# Dissociation energy from the rhythm of a bound molecule

We followed the classical vibration of a model diatomic molecule, released at its equilibrium length with different kinetic energies. Its repulsion decays exponentially, twice as fast as its bonding energy, which makes the potential a Morse curve. For this form, the period $T$ and the starting kinetic energy per atom $K$ give the dissociation energy per atom:

$$D=\frac{K}{1-(T_0/T)^2},$$

where $T_0$ is the period of very small vibrations. Neither the atomic mass nor the range of the potential is needed.

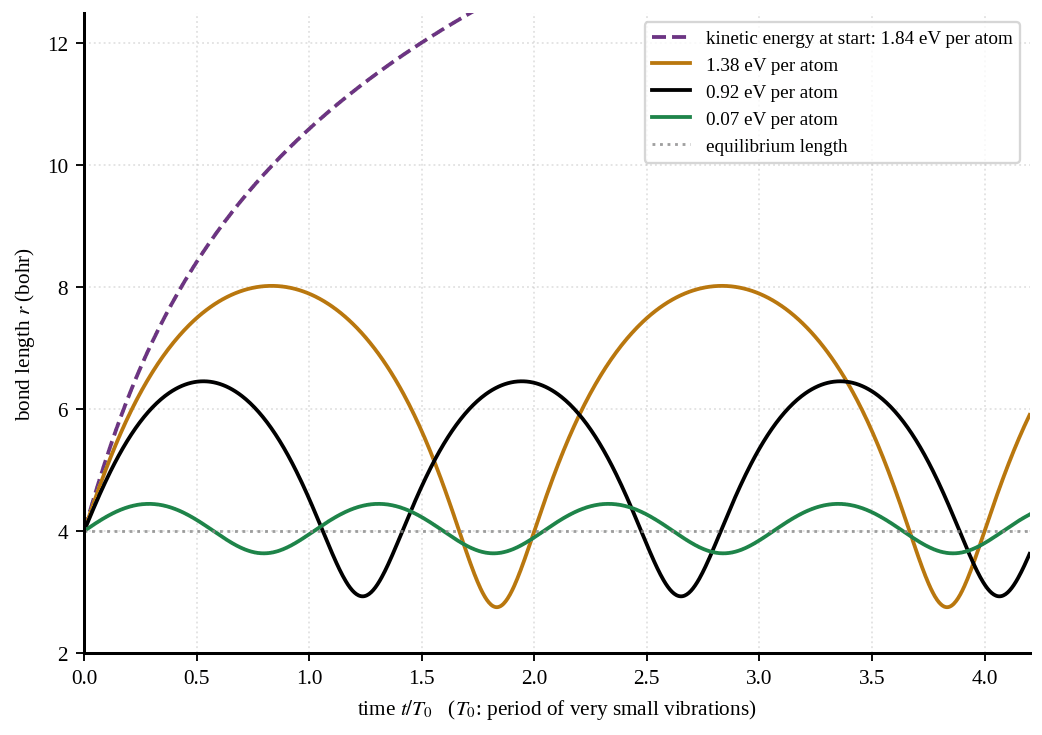

**Figure 1.** Bond length against time for four starting kinetic energies. Solid curves: bound motion. Dashed curve: escape. Dotted line: equilibrium length.

## Two routes to one energy

Successive black maxima lie about $1.4\,T_0$ apart, so $D\approx0.92/(1-1/1.4^2)\approx1.9$ eV per atom. The spacing of the orange maxima, inserted in the same way with $K=1.38$ eV, gives a second estimate. It can be checked against the legend entry of the dashed curve, whose atoms start with just enough energy to separate, slowing towards rest. A clock applied to bound motion thus yields the energy cost of breaking the bond.